**Purpose:** find the thinnest ferroelectric film between palladium electrodes whose electron barrier at one contact changes by at least 0.30 eV when the polarization is reversed.

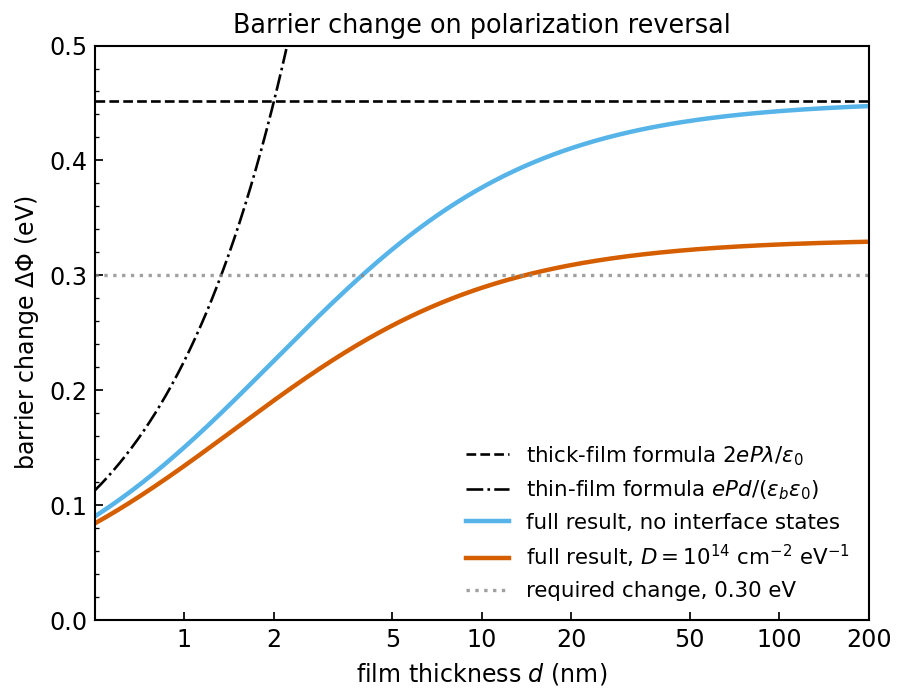

The solid curves come from an electrostatic model with fixed polarization $P=0.10\ \mathrm{C/m^2}$. Without interface states (blue), about 4 nm is enough. With $D=10^{14}$ states per cm² and eV at each contact (orange), follow the dotted line to its second crossing with a solid curve: the film must be several times thicker. So the interface has to be characterized before the thickness is fixed.

**Step 1: measure a thick film first.** At 0.5 nm the solid curves nearly meet, so a very thin film says little about its interface. At 200 nm they are far apart and almost flat. Make a 200 nm film and measure the barrier in both polarization states, for example by internal photoemission, correcting for image-force lowering. Call the difference $\Delta\Phi_\infty$.

**Step 2: calculate the thickness.** In this model, reciprocals add:

$$\frac{1}{\Delta\Phi}=\frac{1}{\Delta\Phi_\infty}+\frac{1}{sd}$$

Here $d$ is the thickness and $s$ the slope of the thin-film formula. The dash-dotted curve reaches 0.45 eV at 2 nm, so $s\approx0.225$ eV/nm. Suppose step 1 gives 0.40 eV. Then

$$d=\frac{1}{0.225\,(1/0.30-1/0.40)}\ \mathrm{nm}\approx5.3\ \mathrm{nm}.$$

You needn't know whether interface states or the metal's screening set the plateau; its height is enough, provided $P$ and the film's permittivity are known.

**Step 3: decide.**

- **Plateau clearly above 0.30 eV:** build the calculated thickness, plus a margin.
- **Plateau near the orange one:** start at 20 nm. Going on to 200 nm gains only about 0.02 eV.
- **Plateau at or below 0.30 eV:** no thickness will do. Choose a ferroelectric with larger $P$ and repeat step 1. In this model the plateau rises in proportion to $P$, whichever cause limits it.

**Step 4: check $P$ in the chosen film.** Real films may lose polarization when very thin, which would lower the barrier change further.